# How often does thermal noise push a logic node across its noise margin?

## Question

I am modelling cryogenic CMOS logic with a node capacitance $C$ = 0.05 fF, a supply $V$ = 0.1 V and a temperature $T$ = 77 K. From the noise variance $kT/C$ I can get the probability that a node lies beyond its noise margin at a given instant, but I want a number of upsets per second for a whole chip. When I treat the node as a resistor and a capacitor and try to count threshold crossings, the mean square of $dv/dt$ diverges, and the rate diverges with it.

How is a finite rate derived, and which time constants set its prefactor? And why should the exponent contain $CV^2/8$ when the energy stored on the node is $CV^2/2$?

## Answer

A crossing rate depends on how probable it is to find the voltage at the margin and on how fast the voltage moves there. The variance $kT/C$ fixes the first factor. The second becomes finite when the noise is shaped by two poles. With time constants $t_1$ and $t_2$, a margin $M$ and $N$ nodes, the mean rate of one-sided crossings is

$$\Gamma=\frac{N}{2\pi\sqrt{t_1t_2}}\exp\left(-\frac{CM^2}{2kT}\right),$$

where $k$ is Boltzmann's constant. The derivation below goes from a circuit to its noise spectrum, from the spectrum to the joint distribution of voltage and slope, and from that distribution to the count of crossings.

### 1. Premises and conventions

**Node.** Each node is a constant capacitance $C$ whose charge is treated as a continuous variable. Let $v$ be the deviation of its voltage from the rail that holds it, counted positive toward the switching threshold. For a low node $v$ is the node voltage, and for a high node it is $V$ minus the node voltage. The current $I$ is counted positive when it increases $v$.

**Holding device.** The node is tied to its rail by a linear device of resistance $R$, whose current follows the applied voltage with a lag $\tau$. Linearity is assumed over the whole range of $v$, the margin included. With $e(t)$ the noise voltage of the device,

$$C\dot v=I,\qquad \tau\dot I+I=\frac{e-v}{R}.\tag{1}$$

These are the equations of a resistor $R$ in series with an inductance $L=R\tau$, so the circuit is passive.

**Noise.** The resistor is in equilibrium at temperature $T$, and its noise is classical. By Nyquist's theorem, $e$ is then white, with zero mean and

$$\langle e(t)\,e(t+s)\rangle=2kTR\,\delta(s).$$

We take it to be Gaussian. Spectra are two-sided and written in angular frequency, so a signal $x$ with spectrum $S_x$ has

$$\langle x(t)\,x(t+s)\rangle=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,S_x(\omega)\,e^{i\omega s}.$$

In this convention $S_e=2kTR$.

**State.** The node has settled after its last switching event, so $v(t)$ is stationary. The lag satisfies $0<4\tau\le RC$, which makes both poles real.

**Upset.** An upset is defined as a passage of $v$ through a fixed level $M>0$ with positive slope. Every such passage is counted, whatever its duration, and the return passage is not counted.

**Circuit.** There are $N$ nodes with the same parameters and independent noise sources.

### 2. The spectrum of the node voltage

Eliminating $I$ from (1) gives

$$RC\tau\,\ddot v+RC\,\dot v+v=e.$$

For a drive proportional to $e^{i\omega t}$, the ratio of $v$ to the drive is

$$H(\omega)=\frac{1}{1+i\omega RC-\omega^2RC\tau}=\frac{1}{(1+i\omega t_1)(1+i\omega t_2)}.$$

Matching the powers of $\omega$ in the two denominators requires

$$t_1+t_2=RC,\qquad t_1t_2=RC\tau,\tag{2}$$

with the solution

$$t_{1,2}=\frac{RC}{2}\left(1\pm\sqrt{1-\frac{4\tau}{RC}}\right).$$

Both time constants are real and positive under the premise on $\tau$. Conversely, any positive pair $t_1,t_2$ is realised by choosing $R=(t_1+t_2)/C$ and $\tau=t_1t_2/(t_1+t_2)$. We can therefore use $t_1$ and $t_2$ as the parameters of the node.

A stable linear filter multiplies the spectrum of a stationary input by $|H|^2$. Inserting $R=(t_1+t_2)/C$ into $S_e$ gives

$$S_v(\omega)=\frac{kT}{C}\,\frac{2(t_1+t_2)}{(1+\omega^2t_1^2)(1+\omega^2t_2^2)}.\tag{3}$$

Since $v$ is a linear functional of Gaussian noise, it is a Gaussian process with zero mean. Such a process is determined by its spectrum. The crossing rate derived from (3) thus holds for any stationary, zero-mean Gaussian voltage with this spectrum, whichever circuit produces it.

### 3. The variances of voltage and slope

To transform (3) to the time domain, take $t_1\ne t_2$ and split it into partial fractions:

$$\frac{1}{(1+\omega^2t_1^2)(1+\omega^2t_2^2)}=\frac{1}{t_1^2-t_2^2}\left[\frac{t_1^2}{1+\omega^2t_1^2}-\frac{t_2^2}{1+\omega^2t_2^2}\right].$$

Each term is a Lorentzian. Closing the contour around the pole at $\omega=i/t_1$ for $s>0$, or at $\omega=-i/t_1$ for $s<0$, gives

$$\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,\frac{e^{i\omega s}}{1+\omega^2t_1^2}=\frac{e^{-|s|/t_1}}{2t_1},$$

and likewise for $t_2$. The autocovariance $K(s)=\langle v(t)\,v(t+s)\rangle$ is then

$$K(s)=\frac{kT}{C}\,\frac{t_1e^{-|s|/t_1}-t_2e^{-|s|/t_2}}{t_1-t_2}.\tag{4}$$

When the exponentials are expanded, the terms linear in $|s|$ cancel between the two poles, leaving

$$K(s)=\frac{kT}{C}\left[1-\frac{s^2}{2t_1t_2}+\frac{(t_1+t_2)\,|s|^3}{6\,t_1^2t_2^2}+\dots\right].\tag{5}$$

For equal time constants, (4) has the limit $(kT/C)(1+|s|/t_1)\,e^{-|s|/t_1}$, whose expansion is (5) with $t_2=t_1$. That case is therefore included in what follows.

Write $u=\dot v$ for the slope. Differentiating $\langle v(t)\,v(t')\rangle=K(t'-t)$ with respect to $t'$ gives $\langle v(t)\,u(t')\rangle=K'(t'-t)$. A further derivative with respect to $t$ gives $\langle u(t)\,u(t')\rangle=-K''(t'-t)$. At equal times, (5) yields

$$\sigma^2\equiv\langle v^2\rangle=\frac{kT}{C},\qquad \langle vu\rangle=0,\qquad \sigma_u^2\equiv\langle u^2\rangle=\frac{kT}{C\,t_1t_2}.\tag{6}$$

These moments agree with equipartition in both energy stores of the circuit. The capacitor holds $\tfrac12C\sigma^2=\tfrac12kT$. Because $I=Cu$ and $LC=t_1t_2$, the inductance holds $\tfrac12LC^2\sigma_u^2=\tfrac12kT$.

The voltage and the slope are jointly Gaussian, since both are linear in $e$. By (6) they are uncorrelated at equal times, and uncorrelated jointly Gaussian variables are independent. Their joint density is therefore

$$p(v,u)=\frac{1}{2\pi\sigma\sigma_u}\exp\left(-\frac{v^2}{2\sigma^2}-\frac{u^2}{2\sigma_u^2}\right).\tag{7}$$

### 4. Counting the crossings

The time integral of Gaussian white noise is a continuous function, so the second of equations (1) makes $I$ continuous. Hence $v(t)$ has a continuous slope. For a process with continuous slope and a bounded probability density, Bulinskaya's lemma states that touching a given level with zero slope has probability zero. The crossings of $M$ are thus isolated, and each has a definite direction.

Let $\Theta$ be the unit step function. The quantity $\Theta(v-M)$ jumps up by one at each upward crossing and down by one at each downward crossing. Its time derivative is $u\,\delta(v-M)$, and multiplying by $\Theta(u)$ keeps the upward jumps. The number of upsets of one node in an observation time $t_{\rm obs}$ is

$$n=\int_0^{t_{\rm obs}}u\,\Theta(u)\,\delta(v-M)\,dt.$$

Now average under the integral, a step that section 5 confirms without delta functions. By stationarity the averaged integrand does not depend on time, so $\langle n\rangle=\nu\,t_{\rm obs}$ with

$$\nu=\int_0^\infty u\,p(M,u)\,du.\tag{8}$$

This is Rice's formula. It expresses the rate as the outward probability flux through the level $M$: a node with slope $u>0$ crosses within a time $dt$ if it starts within a distance $u\,dt$ below the margin.

Insert (7) and use

$$\int_0^\infty u\,e^{-u^2/2\sigma_u^2}\,du=\sigma_u^2.$$

The result is

$$\nu=\frac{1}{2\pi}\,\frac{\sigma_u}{\sigma}\,\exp\left(-\frac{M^2}{2\sigma^2}\right).\tag{9}$$

By (6), $\sigma_u/\sigma=1/\sqrt{t_1t_2}$ and $\sigma^2=kT/C$. The rate for one node is therefore

$$\nu=f_0\exp\left(-\frac{CM^2}{2kT}\right),\qquad f_0=\frac{1}{2\pi\sqrt{t_1t_2}}.\tag{10}$$

Setting $M=0$ identifies $f_0$ as the rate at which the noise crosses its own mean upward. It is the geometric mean of the two corner frequencies $1/(2\pi t_1)$ and $1/(2\pi t_2)$. At fixed time constants, the temperature enters the rate through the exponent alone.

### 5. The same count from samples, and the divergence for one pole

Sample the voltage at intervals $h$ and count the intervals that begin below $M$ and end above it. Define

$$m=\frac{M}{\sigma},\qquad \rho=\frac{K(h)}{\sigma^2}.$$

Two successive samples, divided by $\sigma$, are variables $x$ and $y$ with the density

$$\phi(x,y)=\frac{1}{2\pi\sqrt{1-\rho^2}}\exp\left[-\frac{x^2-2\rho xy+y^2}{2(1-\rho^2)}\right].$$

Let $P_h$ be the probability that $x<m$ and $y>m$. Direct differentiation shows that $\partial\phi/\partial\rho=\partial^2\phi/\partial x\,\partial y$. Integrating this identity over the region $x<m$, $y>m$ leaves the value at the corner, with a minus sign from the lower limit of $y$:

$$\frac{dP_h}{d\rho}=-\phi(m,m)=-\frac{e^{-m^2/(1+\rho)}}{2\pi\sqrt{1-\rho^2}}.$$

At $\rho=1$ the two samples coincide, so $P_h=0$. Integrating from there with the substitution $\rho=\cos\theta$ gives

$$P_h=\frac{1}{2\pi}\int_0^{\theta_h}\exp\left(-\frac{m^2}{1+\cos\theta}\right)d\theta,\qquad \cos\theta_h=\frac{K(h)}{\sigma^2}.\tag{11}$$

As $h\to0$, the upper limit tends to zero and the integrand tends to $e^{-m^2/2}$. To leading order, the sampled rate is then

$$\frac{P_h}{h}\simeq\frac{\theta_h}{2\pi h}\,e^{-m^2/2}.$$

**Two poles.** Comparing $\cos\theta_h\simeq1-\theta_h^2/2$ with (5) gives $\theta_h\simeq h/\sqrt{t_1t_2}$, so $P_h/h$ tends to the rate (10). Halving $h$ cannot lower the sampled count, because each counted interval contains a counted half. Since the crossings are isolated, a fine enough grid finds all of them. The monotone convergence theorem then makes the limit of the mean sampled count equal to $\langle n\rangle$, which confirms (8).

**One pole.** For $\tau=0$, equation (2) gives $t_1=RC$ and $t_2=0$, and (4) becomes $K(s)=\sigma^2e^{-|s|/t_1}$. The term linear in $|s|$ now survives, so $\theta_h\simeq\sqrt{2h/t_1}$ and

$$\frac{P_h}{h}\simeq\frac{e^{-m^2/2}}{\pi\sqrt{2ht_1}}.$$

This grows without bound as $h\to0$, and it is the divergence in your calculation. In the frequency domain, the slope spectrum $\omega^2S_v$ tends to a constant for one pole, so its integral diverges. With the second pole it falls as $1/\omega^2$, and the integral is finite.

Does the count settle when the voltage is sampled ever faster? The plot shows $P_h/h$ from (11), in units of the two-pole rate $\nu$ of (10), for a node with assumed time constants $t_1$ = 40 ps and $t_2$ = 10 ps and for a one-pole node with the same $RC$, both at $m$ = 10.8, which your values give for $M=V/2$. Coarse sampling cannot tell the two nodes apart, but as $h$ shrinks the two-pole count levels off at $\nu$, while the one-pole count keeps growing as $h^{-1/2}$.

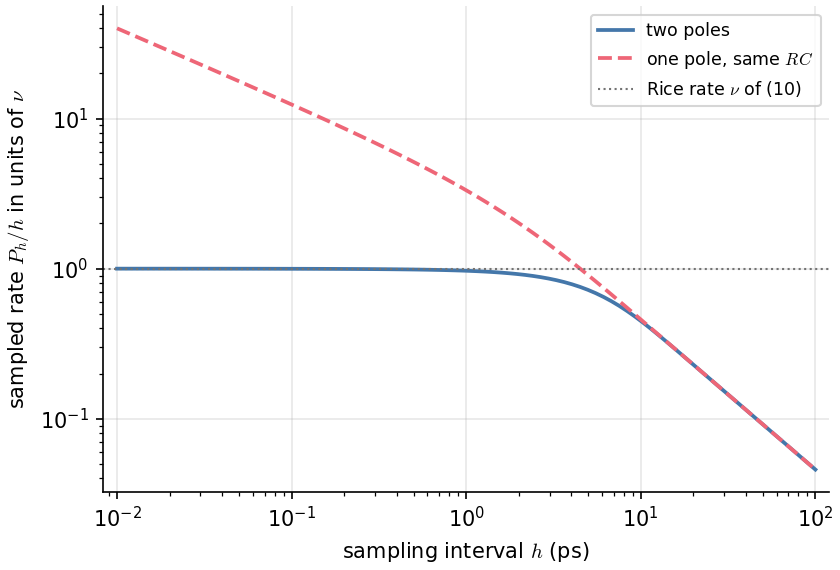

### 6. Where the second pole sits

In (1) the second pole belongs to the passive circuit that holds the node, and the variance is $kT/C$ for every $\tau$. Suppose instead that a plain $RC$ node, with $t_1=RC$, is read by a noiseless stage that draws no current and has the response $1/(1+i\omega t_2)$.

The spectrum at the output of that stage is (3) with $t_1+t_2$ in the numerator replaced by $t_1$. Both variances in (6) are multiplied by the same factor, so the output variance is

$$\sigma_{\rm out}^2=\frac{kT}{C}\,\frac{t_1}{t_1+t_2},$$

while the ratio $\sigma_u/\sigma$ is unchanged. By (9), crossings at that output have the same prefactor $f_0$, and their exponent is multiplied by $1+t_2/t_1$. Equation (10) thus requires that $kT/C$ be the variance of the very voltage that is compared with the margin. The rest of this answer uses the circuit (1), which meets that condition.

### 7. Many nodes and a margin of half the supply

The number of upsets in the circuit is the sum of the numbers for its nodes. Mean values add, so $\Gamma=N\nu$:

$$\boxed{\;\Gamma=\frac{N}{2\pi\sqrt{t_1t_2}}\exp\left(-\frac{CM^2}{2kT}\right)\;}\tag{12}$$

Now let the logic levels be $0$ and $V$, and let the receiving gate switch at a sharp threshold $V_s$. A low node has the margin $V_s$ and a high node has the margin $V-V_s$. The smaller of these is largest for $V_s=V/2$, where both equal $V/2$. In either state just one direction of fluctuation leads toward the threshold, so the one-sided count applies with no factor of two. Putting $M=V/2$ in (12) gives

$$\boxed{\;\Gamma=\frac{N}{2\pi\sqrt{t_1t_2}}\exp\left(-\frac{CV^2}{8kT}\right)\;}\tag{13}$$

The energy in the exponent is $\tfrac12CM^2$, the work needed to displace the node from its rail to the margin. The displacement is half the swing and the work is quadratic in it. The barrier is therefore one quarter of $\tfrac12CV^2$, which is the $CV^2/8$ you asked about.

### 8. From the rate to probabilities

The instantaneous probability of finding one node beyond the margin is the Gaussian tail

$$Q=\frac{1}{\sqrt{2\pi}}\int_m^\infty e^{-x^2/2}\,dx=\frac12\operatorname{erfc}\frac{m}{\sqrt2}.$$

In a time $t_{\rm obs}$ the node spends on average $Q\,t_{\rm obs}$ beyond the margin and makes on average $\nu\,t_{\rm obs}$ excursions. The ratio defines the mean duration of an excursion, $t_{\rm exc}=Q/\nu$. Inserting the factor $x/m$, which exceeds one inside the range of integration, gives $Q<e^{-m^2/2}/(m\sqrt{2\pi})$. Hence

$$t_{\rm exc}<\frac{\sqrt{2\pi t_1t_2}}{m}.\tag{14}$$

Dividing your instantaneous probability by $t_{\rm exc}$ converts it into the rate for one node.

Next let $q$ be the probability that a given node is beyond the margin at some moment of the observation. For that to happen, it must either start there or cross at least once. The probability of at least one crossing cannot exceed the mean number of crossings, so $q\le Q+\nu\,t_{\rm obs}$.

For independent nodes, the probabilities of staying below the margin multiply. The probability that some node is beyond its margin at some moment is therefore

$$P_{\rm any}=1-(1-q)^N\le Nq\le NQ+\Gamma\,t_{\rm obs}.\tag{15}$$

This bound needs no assumption about correlations between successive crossings of one node. It also bounds the probability of any logic error that requires a node to exceed its margin.

### 9. The energy needed for a given rate

Charging a node from $0$ to $V$ draws the charge $CV$ from a supply at voltage $V$, and so takes the energy $CV^2$. After the discharge the node is back in its initial state. The energy dissipated in one full cycle is thus $E=CV^2$, and the exponent in (13) is $-E/8kT$.

Require $\Gamma\le\Gamma_*$ for a target rate $\Gamma_*<Nf_0$, with $t_1$ and $t_2$ held fixed. Taking the logarithm of (13) gives

$$E\ge E_{\min}=8kT\ln\frac{Nf_0}{\Gamma_*},\qquad V\ge V_{\min}=\sqrt{\frac{8kT}{C}\ln\frac{Nf_0}{\Gamma_*}}.\tag{16}$$

The required energy per cycle is proportional to the temperature, and it depends logarithmically on the number of nodes, the bandwidth and the target. The sensitivity of the rate to the supply follows from differentiating (13):

$$\frac{d\ln\Gamma}{d\ln V}=-\frac{CV^2}{4kT}.\tag{17}$$

### 10. Numbers for your cryogenic node

Take your values $C$ = 0.05 fF, $V$ = 0.1 V and $T$ = 77 K, with $M=V/2$. As parameters of the model, assume $t_1$ = 40 ps, $t_2$ = 10 ps and $N$ = 1.0 × 10⁹ nodes. By (2), these time constants correspond to $R$ = 1.00 × 10⁶ Ω and $\tau$ = 8 ps. The following results belong to this model.

| Quantity | Expression | Value |
|---|---|---|
| Noise voltage | $\sigma=\sqrt{kT/C}$ | 4.61 mV |
| Margin | $M=V/2$ | 50 mV |
| Margin in standard deviations | $m=M/\sigma$ | 10.8 |
| Barrier in units of $kT$ | $CV^2/8kT$ | 58.8 |
| Exponential factor | $\exp(-CV^2/8kT)$ | 2.94 × 10⁻²⁶ |
| Prefactor | $f_0$ | 7.96 × 10⁹ s⁻¹ |
| Rate for one node | $\nu$ | 2.34 × 10⁻¹⁶ s⁻¹ |
| Rate for all nodes | $\Gamma=N\nu$ | 2.34 × 10⁻⁷ s⁻¹ |

The instantaneous probability for one node is $Q$ = 1.07 × 10⁻²⁷. An excursion lasts 4.58 ps on average, below the bound of 4.62 ps from (14). The whole circuit has on average one upset per 49.5 days. By (15), the probability that any node exceeds its margin during one day is at most 2.0 percent.

The energy per cycle at this supply is $E$ = 5.00 × 10⁻¹⁹ J, or 470 times $kT$. By (17), the logarithmic slope of the rate with respect to the supply has the magnitude 118. For an assumed target $\Gamma_*$ = 1.0 × 10⁻⁹ s⁻¹, equation (16) requires an energy per cycle of 514 times $kT$, which corresponds to $V_{\min}$ = 104.5 mV. Raising the supply by 4.5 percent, at a cost of 9.3 percent more energy per cycle, thus lowers the upset rate by the factor of 234 needed to meet the target.